# Peel moment at a die edge: what the thin-adhesive assumption leaves out

For a long bonded pair with an adhesive of vanishing thickness, the peel stress in each edge zone has zero resultant and a first moment of magnitude

$$|m_0|=\frac{N\,|h_1D_2-h_2D_1|}{2(D_1+D_2)}$$

per unit width. Here $N$ is the magnitude of the interior axial force per unit width in either plate, $h_i$ are the plate thicknesses and $D_i$ the bending stiffnesses. The assumption examined here is the vanishing adhesive thickness $t$. Keeping $t$ changes the lever arms of the shear stress, makes the peel moment depend on depth in the adhesive, and changes $N$ itself.

## Premises and signs

Plate 1 is the chip, on top; plate 2 is the carrier. The pair is linear elastic and in plane strain, with moduli $E_i'$, so $D_i=E_i'h_i^3/12$ and the axial stiffnesses are $A_i=E_i'h_i$. No external load acts.

- The coordinate $x$ runs inward from the chip edge at $x=0$, and $y$ points up.
- $F(x)$ is the axial force per unit width in the chip, positive in tension. The carrier holds $-F$. The interior value is $F_\infty$, with $N=|F_\infty|$.
- $M_i$ is positive when it stretches the upper side of plate $i$. $Q_i$ is the integral of the shear stress $\sigma_{xy}$ over its thickness.
- The adhesive carries no axial stress. Its edge is free of traction.
- All plate forces and moments vanish at $x=0$. For a carrier that extends past the chip, this holds because the extension is unloaded.
- The pair is long enough for peel stress, shear stress and $Q_i$ to decay to zero in the interior, faster than $1/x$.

## Where the thickness enters

Without axial stress in the adhesive, equilibrium along $x$ makes its shear stress $\tau(x)$ independent of $y$. Equilibrium along $y$ then gives $\partial\sigma/\partial y=-\tau'$ for the peel stress $\sigma$, positive in tension. At a depth $z$ below the chip face,

$$\sigma(x,z)=\sigma(x,0)+z\,\tau'(x),\qquad 0\le z\le t .$$

Setting $t=0$ merges all these planes into one. For finite $t$, a peel moment has a definite value once its plane is named.

Equilibrium of the chip reads

$$F'=\tau,\qquad Q_1'=\sigma(x,0),\qquad M_1'=Q_1-\tfrac12h_1\tau .$$

The resultant at the chip face is $Q_1(\infty)-Q_1(0)=0$. The added term $z\tau'$ integrates to $z[\tau(\infty)-\tau(0)]=0$. The force sum rule therefore holds at every depth, for any $t$.

For the first moment $m(z)=\int_0^\infty x\,\sigma(x,z)\,dx$, integrate by parts:

$$\int_0^\infty x\,\sigma(x,0)\,dx=-\int_0^\infty Q_1\,dx=-M_{1\infty}-\tfrac12h_1F_\infty,$$

$$z\int_0^\infty x\,\tau'\,dx=-zF_\infty .$$

Adding them gives

$$m(z)=-M_{1\infty}-\left(\tfrac12h_1+z\right)F_\infty .$$

## The corrected moment rule

The midplanes are a distance $d=\tfrac12(h_1+h_2)+t$ apart. Zero total moment in the interior requires $M_{1\infty}+M_{2\infty}=-F_\infty d$. The adhesive thickness is uniform there, so both plates have the same curvature and share this moment in proportion to their stiffnesses:

$$M_{1\infty}=-\frac{D_1}{D_1+D_2}F_\infty d .$$

Substitution yields

$$m(z)=-F_\infty\,\frac{(h_1+2z)D_2-\left[h_2+2(t-z)\right]D_1}{2(D_1+D_2)} .$$

At $t=0$ its magnitude is the thin-adhesive rule. No relation between peel stress and opening in the edge zone was used, so the peel stiffness does not enter this result either.

Two consequences follow:

- From the chip face to the carrier face, $m$ changes by $-F_\infty t$.
- At the depth $z=tD_1/(D_1+D_2)$, the thin-adhesive expression holds for any $t$, provided that the actual $N$ is inserted.

If $h_1D_2=h_2D_1$, the thin-adhesive rule predicts no peel moment. The corrected rule then gives a magnitude $NtD_1/(D_1+D_2)$ at the chip face and $NtD_2/(D_1+D_2)$ at the carrier face.

## The axial force changes too

Let $\varepsilon_m$ be the free thermal strain of the carrier minus that of the chip, along $x$ in plane strain. In the interior, total strain is linear in $y$ through the whole stack. With curvature $\kappa=-F_\infty d/(D_1+D_2)$, the difference between the two midplane strains is

$$F_\infty\left(\frac1{A_1}+\frac1{A_2}\right)-\varepsilon_m=\kappa d .$$

Hence

$$F_\infty=\frac{\varepsilon_m}{C(t)},\qquad C(t)=\frac1{A_1}+\frac1{A_2}+\frac{d^2}{D_1+D_2}.$$

A thicker adhesive increases $d$ and so lowers $N$ at fixed mismatch strain. Write $C_0=C(0)$ and $z=\zeta t$, where $\zeta$ runs from 0 at the chip face to 1 at the carrier face. For $h_1D_2\ne h_2D_1$, expansion to first order in $t$ gives

$$\frac{m-m_0}{m_0}\approx \underbrace{\frac{2t\left[\zeta D_2-(1-\zeta)D_1\right]}{h_1D_2-h_2D_1}}_{\text{lever arms}}-\underbrace{\frac{(h_1+h_2)\,t}{(D_1+D_2)\,C_0}}_{\text{axial force}} .$$

Here $m_0$ is the signed moment at $t=0$ for the same $\varepsilon_m$. The first term is the entire relative correction if $N$ is held fixed instead.

## Size for a SiC chip on an aluminium nitride plate

Take a model of this pair with a chip of 350 µm, a plate of 635 µm and an adhesive of 50 µm. The plane-strain moduli are assumed: 450 GPa for the chip and 330 GPa for the plate. The mismatch strain is also assumed, $\varepsilon_m=$ −0.01 %, which means that the plate would shrink more than the chip. The results belong to this model.

The stiffnesses are $D_1=$ 1.61 N m and $D_2=$ 7.04 N m. At $t=0$ the axial force has magnitude 2.55 N/mm, and the peel moment is $m_0=$ 0.213 N, that is, N m per metre of width. With the actual adhesive thickness, the axial force falls to 2.21 N/mm.

Relative changes of the peel moment, in percent of $m_0$:

| Plane in the adhesive | Lever arms | Axial force | First-order sum | Full formula |
|---|---|---|---|---|
| Chip face, $\zeta=0$ | −11.1 | −14.5 | −25.7 | −22.9 |
| Midplane, $\zeta=1/2$ | 18.8 | −14.5 | 4.28 | 3.07 |
| Carrier face, $\zeta=1$ | 48.8 | −14.5 | 34.2 | 29.1 |

The full moments are 0.164 N at the chip face and 0.275 N at the carrier face. The thin-adhesive rule thus overestimates the first and underestimates the second. At the chip face both corrections reduce the moment; at the carrier face they oppose each other.

The peel moments at the two faces move steadily apart as the adhesive thickens, while the midplane value stays close to the thin-adhesive rule. The curves give the full formula for $m$ against $t$ at fixed plate thicknesses of 350 µm and 635 µm, plane-strain moduli of 450 GPa and 330 GPa, and a mismatch strain of −0.01 %. The vertical line marks the thickness used in the table, 50 µm.

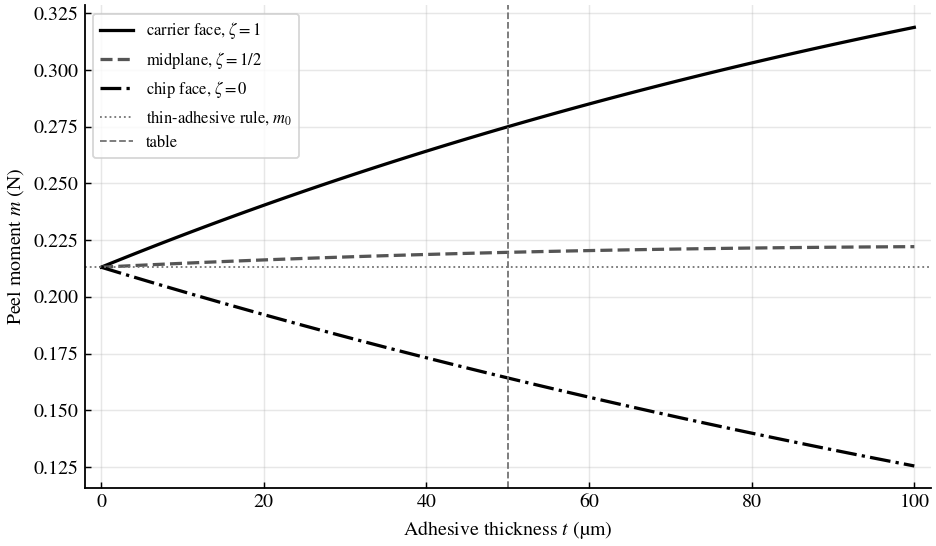

The positive sign of $m$ has a direct reading. Because the resultant is zero, tensile and compressive peel forces have equal magnitude $P$. Their centroids satisfy $x_{\text{tens}}-x_{\text{comp}}=m/P$, so the compressive part is centred closer to the chip edge at both faces.

To apply the rule to an interface, first compute $N$ with the full midplane distance $d$, then evaluate $m(z)$ at that interface: $z=0$ for the chip face and $z=t$ for the carrier face.